In a powder, every orientation of a paramagnetic centre relative to the magnetic field is equally likely. Take a spin 1/2 with three different principal $g$ values (model values 2.00, 2.05 and 2.20), at fixed field strength. Its resonance energy $E$ then varies with field direction between $E_1$ and $E_3$, yet the directions pile up at the middle principal energy $E_2$. The reason lies where the black lines cross.

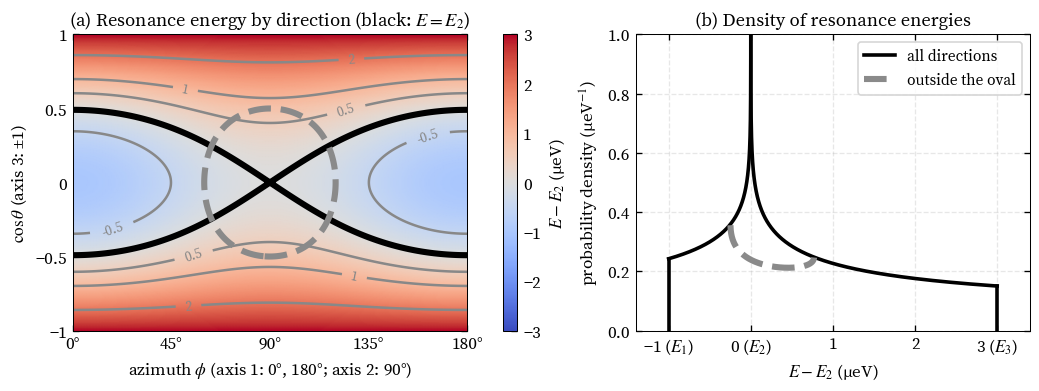

Equal areas in panel (a) represent equal numbers of directions. Follow the strip between the upper black line and the contour marked 0.5 just above it. At the left edge its height is about 0.1 in $\cos\theta$; compare its height at 90°. The strip widens because axis 2 is a saddle point: $E$ rises towards axis 3, falls towards axis 1, and has no slope in between.

Now narrow the strip to a small energy interval $\delta$. At a distance $r$ from the crossing, the slope is proportional to $r$, so the strip's width is proportional to $\delta/r$. Its area per unit energy therefore contains

$$\int_{\sqrt{\delta}}\frac{dr}{r}\sim\tfrac12\ln\frac1\delta ,$$

with the lower limit, up to a constant, where the strip turns away from the saddle. The density grows without bound, but only logarithmically.

A vanishing slope alone would not suffice. It also vanishes at axes 1 and 3, but there the contours are closed loops whose length shrinks in proportion to the slope. The two effects cancel, leaving the finite steps at the ends of panel (b).

The dashed oval tests this explanation. It encloses the directions within 30° of axis 2, a fraction $1-\cos30^\circ\approx0.13$ of the total. Most of the black line lies outside it. Leave out the enclosed directions, without rescaling the rest, and read the dashed curve in panel (b) at $E_2$: what remains there is an ordinary finite density. In a spectrum, finite linewidth rounds the full singularity into a peak.